# Activation exponent for escape driven by Ornstein–Uhlenbeck noise

## 1. Premises

I consider an overdamped coordinate $x$ driven by a stationary Gaussian noise $\xi$ of zero mean,

$$\dot x=-U'(x)+\xi(t),\qquad \langle\xi(t)\xi(0)\rangle=\frac{D}{\tau}\,e^{-|t|/\tau}. \tag{1}$$

Dots are time derivatives and primes are derivatives with respect to $x$. The friction coefficient is absorbed into $U$, so $U'$ and $\xi$ are velocities, while $U$ and $D$ have the dimension of a diffusion coefficient. The correlation function integrates to $2D$ for every $\tau$, and $\tau\to0$ at fixed $D$ gives white noise of correlation $2D\,\delta(t)$. I write $f=U'$ throughout.

My premises are the following.

1. The potential is a smooth double well with minima at $x_a$ and $x_c$, a maximum at $x_b$ between them, and no other stationary point. I order them as $x_a<x_b<x_c$. The curvature is nonzero at all three, and $f\to\pm\infty$ as $x\to\pm\infty$. The barrier is $\Delta U=U(x_b)-U(x_a)$.
2. On the uphill interval $x_a<x<x_b$, where $f>0$, the slope takes its largest value $f_m$ at a single point $x_m$, with $f''(x_m)<0$.
3. The noise $\xi$ is the sole random force, and it does not depend on $x$.
4. The noise is weak: I take $D\to0$ at fixed $\tau$ first, and examine small or large $\tau$ afterwards.

Let $t_{\rm esc}$ be the mean time needed to pass from the well at $x_a$ to the well at $x_c$. The quantity I want is

$$S(\tau)=\lim_{D\to0}D\ln t_{\rm esc}, \tag{2}$$

with $t_{\rm esc}$ measured in any fixed unit. I call $S/D$ the activation exponent. The escape rate is $e^{-S/D}$ times a prefactor that drops out of the limit (2).

## 2. The action of a path

The process $x(t)$ is not Markovian, but the pair $(x,\xi)$ is. To see this I generate the noise from a unit white noise $\zeta$, with $\langle\zeta(t)\zeta(t')\rangle=\delta(t-t')$:

$$\tau\dot\xi=-\xi+\sqrt{2D}\,\zeta(t). \tag{3}$$

The stationary solution is

$$\xi(t)=\frac{\sqrt{2D}}{\tau}\int_{-\infty}^{t}e^{-(t-s)/\tau}\,\zeta(s)\,ds .$$

It is linear in $\zeta$ and hence Gaussian. For $t\ge0$ its covariance is

$$\langle\xi(t)\xi(0)\rangle=\frac{2D}{\tau^2}\int_{-\infty}^{0}e^{-(t-s)/\tau}e^{s/\tau}\,ds=\frac{D}{\tau}e^{-t/\tau},$$

which reproduces (1).

A history of the white noise has the Gaussian weight $\exp(-\tfrac12\int\zeta^2dt)$. Any prescribed smooth path $x(t)$ can be produced by such a history: equation (1) fixes $\xi=\dot x+f(x)$, and equation (3) then fixes $\zeta=(\xi+\tau\dot\xi)/\sqrt{2D}$. The weight of the path is therefore $e^{-\mathcal A/D}$, with the action

$$\mathcal A[x]=\frac14\int\left(\xi+\tau\dot\xi\right)^2dt,\qquad \xi=\dot x+f(x). \tag{4}$$

I now use the Freidlin–Wentzell theorem. For a smooth, confining flow with two attractors, perturbed by weak additive white noise that can steer the system from one to the other, the limit (2) equals the infimum of the action over paths that lead from the initial attractor to the boundary of its basin. The duration of the path is free.

To locate that boundary I set $\zeta=0$. Then $\xi$ decays as $e^{-t/\tau}$, and every trajectory ends at one of the fixed points $(x_a,0)$, $(x_b,0)$ or $(x_c,0)$. The matrix of the linearised flow is triangular, with eigenvalues $-f'$ and $-1/\tau$. The two minima are thus stable nodes, and $(x_b,0)$, where $f'<0$, is a saddle. The boundary between the basins consists of the trajectories that end at the saddle.

A path that has reached this boundary can follow the noise-free flow to the saddle, and this continuation costs no action because $\xi+\tau\dot\xi=0$ along it. I may therefore let all paths end at the saddle:

$$S=\inf\mathcal A[x],\qquad (x,\xi)\to\begin{cases}(x_a,0), & t\to-\infty,\\ (x_b,0), & t\to+\infty.\end{cases} \tag{5}$$

## 3. Separating the barrier from the effect of colour

I expand the integrand of (4):

$$\left(\xi+\tau\dot\xi\right)^2=\xi^2+\tau^2\dot\xi^2+\tau\frac{d}{dt}\xi^2 .$$

The last term integrates to zero, since $\xi$ vanishes at both ends of the path. This removes the term linear in $\tau$. In the first term I use

$$\xi^2=(\dot x+f)^2=(\dot x-f)^2+4f\dot x,\qquad \int f\dot x\,dt=\Delta U .$$

The action of any path obeying (5) is then

$$\mathcal A=\Delta U+\frac14\int(\dot x-f)^2\,dt+\frac{\tau^2}{4}\int\dot\xi^2\,dt. \tag{6}$$

Both integrals are non-negative, so $S\ge\Delta U$. The set of admissible paths does not depend on $\tau$, and the action of each is a non-decreasing function of $\tau$. It follows that $S(\tau)$ is non-decreasing: at fixed $D$, a longer correlation time cannot lower the exponent.

For $\tau=0$ the value $\Delta U$ is attained on the path

$$\dot x=f(x),$$

which is the noise-free descent run backwards in time. Because $f$ has simple zeros at $x_a$ and $x_b$, this path leaves $x_a$ and approaches $x_b$ exponentially. Its noise $\xi=2f$ vanishes at both ends, as (5) requires. This gives the Arrhenius exponent $\Delta U/D$ for white noise.

The same path is admissible at every $\tau$, so I can use it as a trial path. On it the first integral in (6) is zero, and $\dot\xi=2f'\dot x=2ff'$. With $dt=dx/f$ the last term of (6) becomes

$$\frac{\tau^2}{4}\int_{x_a}^{x_b}4f^2f'^2\,\frac{dx}{f}=\tau^2I_2,\qquad I_2=\int_{x_a}^{x_b}U''^{\,2}\,U'\,dx .$$

The infimum cannot exceed the action of a trial path. Hence, for every $\tau$,

$$\Delta U\le S(\tau)\le\Delta U+\tau^2I_2. \tag{7}$$

## 4. Short correlation time

I next find the order at which a deformation of the path lowers the action below the upper bound in (7). For this section I add one premise. At small $\tau$ the minimising path is monotonic, and its velocity, regarded as a function of position, has an expansion

$$\dot x=v(x)=f(x)+\tau^2w(x)+O(\tau^4).$$

The expansion may be differentiated term by term, and its corrections vanish at $x_a$ and $x_b$ at least as fast as $f$. It runs in powers of $\tau^2$ because that is the parameter appearing in (6).

With $x$ as the variable of integration I have $dt=dx/v$, $\xi=v+f$ and $\dot\xi=v\,(v'+f')$. Equation (6) turns into

$$\mathcal A=\Delta U+\frac14\int_{x_a}^{x_b}\frac{(v-f)^2}{v}\,dx+\frac{\tau^2}{4}\int_{x_a}^{x_b}v\,(v'+f')^2\,dx. \tag{8}$$

The two integrands expand as

$$\frac{(v-f)^2}{v}=\tau^4\,\frac{w^2}{f}+O(\tau^6),$$

$$v\,(v'+f')^2=4ff'^2+4\tau^2\left(wf'^2+ff'w'\right)+O(\tau^4).$$

The $O(\tau^4)$ part of $v$ first enters either term of (8) at order $\tau^6$. Collecting powers, I obtain

$$\mathcal A=\Delta U+\tau^2I_2+\tau^4\int_{x_a}^{x_b}\left[\frac{w^2}{4f}+wf'^2+ff'w'\right]dx+O(\tau^6).$$

The coefficient of $\tau^2$ does not contain $w$. The white-noise path is thus sufficient to fix it, and the deformation acts at order $\tau^4$.

To find $w$ I integrate the term $ff'w'$ by parts. The boundary term $ff'w$ is zero because $f$ vanishes at both ends, and $(ff')'=f'^2+ff''$. The terms in $wf'^2$ cancel, and what remains of the integrand is

$$\frac{w^2}{4f}-wff''=\frac{\left(w-2f^2f''\right)^2}{4f}-f^3f''^2 .$$

Since $f>0$ inside the interval, the minimum lies at $w=2f^2f''$. This function vanishes at the ends at least as fast as $f^2$, in agreement with the premise. The result is

$$S=\Delta U+\tau^2\int_{x_a}^{x_b}U''^{\,2}U'\,dx-\tau^4I_4+O(\tau^6),\qquad I_4=\int_{x_a}^{x_b}U'^{\,3}\,U'''^{\,2}\,dx. \tag{9}$$

The integral $I_4$ is positive, so the fourth-order term moves $S$ below the upper bound in (7), as it must. Its size relative to the second-order term is $\tau^2I_4/I_2$. Through order $\tau^2$ the activation exponent is

$$\boxed{\frac{S}{D}=\frac1D\left[\Delta U+\tau^2\int_{x_a}^{x_b}U''^{\,2}\,U'\,dx\right]} \tag{10}$$

Two wells of equal depth can thus have different exponents at this order, because $I_2$ depends on the shape of the uphill side.

## 5. Long correlation time

For large $\tau$ I enclose $S$ between two bounds whose ratio tends to one. This argument rests on premises 1 to 4 and does not use the expansion of the previous section.

### Lower bound

Every path obeying (5) passes the steepest point $x_m$. Let $t_m$ be the time of its first arrival there. The path arrives from the left, so $\dot x(t_m)\ge0$, and (1) gives

$$\xi(t_m)\ge f_m. \tag{11}$$

I now complete the square in (4) in a different way:

$$\left(\xi+\tau\dot\xi\right)^2=\left(\tau\dot\xi-\xi\right)^2+2\tau\frac{d}{dt}\xi^2 .$$

The action accumulated after $t_m$ is non-negative, so dropping it leaves a lower bound. With $\xi(-\infty)=0$,

$$\mathcal A\ge\frac14\int_{-\infty}^{t_m}\left(\tau\dot\xi-\xi\right)^2dt+\frac{\tau}{2}\,\xi(t_m)^2\ge\frac{\tau f_m^2}{2}. \tag{12}$$

This holds for every admissible path and therefore for $S$. It also shows the cheapest way to build up a given value of the noise: the integral in (12) vanishes for $\xi\propto e^{t/\tau}$.

### Upper bound

That observation suggests a trial history in three stages. I choose a number $u>0$ and let the noise rise to $\xi_1=f_m(1+u)$, above the largest restoring slope.

**Rise.** For $t\le0$ I take $\xi=\xi_1e^{t/\tau}$. Then $\xi+\tau\dot\xi=2\xi$, and the cost is

$$\mathcal A_1=\int_{-\infty}^{0}\xi_1^2\,e^{2t/\tau}\,dt=\frac{\tau\xi_1^2}{2}.$$

The particle cannot move to the left of $x_a$ in this stage, because its velocity at $x_a$ is $\xi>0$.

**Hold.** I keep $\xi=\xi_1$ until the particle reaches $x_b$, and omit this stage if it has already done so. For a holding time $t_h$ the cost is $\mathcal A_2=\xi_1^2t_h/4$.

To bound $t_h$ I need the shape of $f$ near its maximum. By premise 2, the ratio $[f_m-f(x)]/(x-x_m)^2$ extends to a continuous, positive function on the closed interval from $x_a$ to $x_b$. It therefore has a positive minimum $\kappa$, and

$$f_m-f(x)\ge\kappa\,(x-x_m)^2 .$$

The velocity during the hold is $\xi_1-f\ge uf_m+\kappa(x-x_m)^2$. Extending the range of integration to the whole line can but increase the integral, so

$$t_h\le\int_{x_a}^{x_b}\frac{dx}{\xi_1-f(x)}\le\int_{-\infty}^{\infty}\frac{dy}{uf_m+\kappa y^2}=\frac{\pi}{\sqrt{\kappa f_mu}} .$$

**Release.** I set $\zeta=0$, which costs nothing. The noise decays but stays positive, so the velocity at $x_b$ is positive and the particle cannot return. Between $x_b$ and $x_c$ both $-f$ and $\xi$ are positive, and the particle ends at $x_c$.

This history ends in the other well, so it has crossed the basin boundary and its action is at least $S$. Adding the costs gives

$$S\le\frac{\tau f_m^2}{2}\,(1+u)^2\left(1+\frac{\pi}{2\tau\sqrt{\kappa f_mu}}\right)$$

for any $u>0$. A larger $u$ makes the rise dearer and the hold shorter. I balance the two by minimising the sum of the first-order excesses, $2u+\pi/(2\tau\sqrt{\kappa f_mu})$. Its derivative vanishes at

$$u=\left(\frac{\pi}{8\tau\sqrt{\kappa f_m}}\right)^{2/3}, \tag{13}$$

and at this value the second term of the sum equals $4u$. Together with (12), I have for every $\tau>0$

$$\frac{\tau f_m^2}{2}\le S(\tau)\le\frac{\tau f_m^2}{2}\,(1+u)^2(1+4u). \tag{14}$$

### The limit

As $\tau\to\infty$, equation (13) gives $u\to0$, and the ratio of the bounds tends to one. Hence

$$\boxed{\frac{S}{D}\simeq\frac{\tau\,(\max U')^2}{2D}} \tag{15}$$

where the maximum is taken between $x_a$ and $x_b$. By (14), the relative correction is non-negative and at most of order $\tau^{-2/3}$.

The stationary distribution of $\xi$ is Gaussian with variance $\sigma^2=D/\tau$. The exponent (15) equals $f_m^2/(2\sigma^2)$, which is the exponent of that distribution at $\xi=f_m$. In this limit the cost of escape is the cost of a fluctuation that matches the steepest slope, and the barrier height has dropped out of the leading term.

## 6. The quartic well

In dimensionless variables I take

$$U=\frac{x^4}{4}-\frac{x^2}{2},\qquad f=x^3-x,\qquad f'=3x^2-1,\qquad f''=6x .$$

Here $x_a=-1$, $x_b=0$ and $\Delta U=1/4$. The substitution $z=x^2$ reduces the two integrals in (9) to

$$I_2=\frac12\int_0^1(3z-1)^2(1-z)\,dz=\frac12\left(\frac34-1+\frac12\right)=\frac18,$$

$$I_4=18\int_0^1z^2(1-z)^3\,dz=\frac{3}{10}.$$

The small-$\tau$ exponent is therefore

$$\frac SD=\frac{1}{4D}\left[1+\frac{\tau^2}{2}-\frac65\,\tau^4+O(\tau^6)\right]. \tag{16}$$

The steepest point follows from $f'=0$. It lies at $x_m=-1/\sqrt3$, where $f_m=2/(3\sqrt3)$, so $f_m^2/2=2/27$. To find $\kappa$ I factorise

$$f_m-f(x)=\left(x+\frac{1}{\sqrt3}\right)^2\left(\frac{2}{\sqrt3}-x\right).$$

On $-1\le x\le0$ the last factor is smallest at $x=0$. This gives $\kappa=2/\sqrt3$ and $\sqrt{\kappa f_m}=2/3$. Equations (13) and (14) become

$$\frac{2\tau}{27D}\le\frac SD\le\frac{2\tau}{27D}\,(1+u)^2(1+4u),\qquad u=\left(\frac{3\pi}{16\,\tau}\right)^{2/3}, \tag{17}$$

and the exponent approaches $2\tau/(27D)$ at large $\tau$. This lower bound is stronger than the bound $1/(4D)$ from (7) when $\tau>27/8$.

How closely do (7) and (17) together fix $S$ between the limits of short and long correlation time? The figure shows the tighter upper and the tighter lower bound for the quartic well against $\tau$, with the upper bound passing from (7) to (17) at $\tau$ = 2.2. The two curves close on the barrier $\Delta U=1/4$ at small $\tau$ and on the line $2\tau/27$ at large $\tau$, and their ratio is largest at $\tau=27/8$, where it equals 3.9.

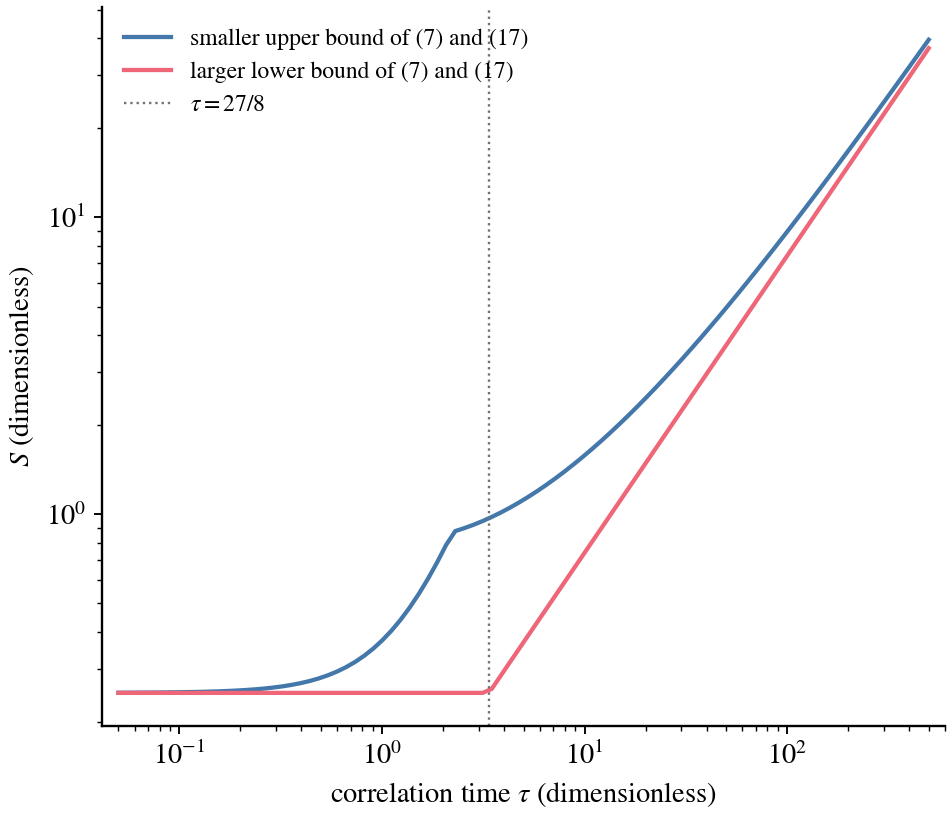

## 7. Illustration: a Janus colloid in a double-well optical trap

I represent a platinum-capped silica colloid by a model sphere of radius $a$, which swims at speed $v_0$ along a unit vector $\mathbf n$ in a liquid of viscosity $\eta$ at temperature $T$. In this model the centre moves along one axis, the trap exerts no torque, and the translational Brownian force is left out, in keeping with premise 3. Stokes' law and the Stokes–Einstein–Debye relation for a no-slip sphere in an unbounded liquid give the friction and the rotational diffusion coefficient:

$$\gamma=6\pi\eta a,\qquad D_r=\frac{k_BT}{8\pi\eta a^3}.$$

The direction $\mathbf n$ diffuses on the unit sphere. Its component $n_x$ has mean square $1/3$ and is an eigenfunction of the angular Laplacian with eigenvalue $-2$. The propulsion velocity $v_0n_x$ thus has the correlation function $(v_0^2/3)\,e^{-2D_r|t|}$. The active Ornstein–Uhlenbeck model replaces it by a Gaussian process with the same correlation function. Comparison with (1) gives

$$\tau=\frac{1}{2D_r},\qquad D=\frac{v_0^2\tau}{3}.$$

For the trap I take the potential energy

$$V(x)=\frac{k\ell^2}{2}\left[\frac14\left(\frac x\ell\right)^4-\frac12\left(\frac x\ell\right)^2\right],$$

which has minima of stiffness $k$ at $x=\pm\ell$ and a barrier $k\ell^2/8$. Then $U=V/\gamma$. Measuring length in units of $\ell$ and time in units of $t_0=2\gamma/k$ brings the problem to the form of Section 6, with $\tau$ and $D$ replaced by

$$\tilde\tau=\frac{\tau}{t_0},\qquad \tilde D=\frac{Dt_0}{\ell^2}.$$

I work at $T$ = 300 K with these assumed model parameters: $a$ = 1 μm, $\eta$ = 0.001 Pa s, $v_0$ = 5 μm/s, $\ell$ = 2 μm and $k$ = 10⁻⁶ N/m. The values that follow belong to this model.

| Quantity | Value |
|---|---|
| Friction $\gamma$ | 1.88 × 10⁻⁸ kg/s |
| Correlation time $\tau$ | 3.03 s |
| Noise strength $D$ | 25.3 μm²/s |
| Trap time $t_0$ | 0.0377 s |
| Steepest slope $f_m=k\ell/(3\sqrt3\,\gamma)$ | 20.4 μm/s |
| $\tilde\tau$ | 80.5 |
| $\tilde D$ | 0.238 |

At this $\tilde\tau$ both bounds in (17) are tighter than those in (7). The large-$\tau$ exponent is

$$\frac{2\tilde\tau}{27\tilde D}=\frac{3f_m^2}{2v_0^2}=\frac{1}{18}\left(\frac{k\ell}{\gamma v_0}\right)^2 .$$

The correlation time has cancelled, and the exponent is set by the ratio of the trap force $k\ell$ to the propulsion force $\gamma v_0$. Its value is 25.0. With $u$ = 0.0377, the upper bound in (17) is 31.0, so the activation exponent of the model lies between 25.0 and 31.0.

White noise of the same strength $D$ would give $1/(4\tilde D)$ = 1.05. Persistence thus multiplies the exponent by a factor between 23.8 and 29.5.

By (11), an escape requires a propulsion velocity of at least $f_m$, which here is 4.08 times $v_0$. A velocity $v_0n_x$ bounded by $v_0$ could not carry the particle past $x_m$. The escapes described by this exponent are therefore produced by the Gaussian tail of the Ornstein–Uhlenbeck propulsion.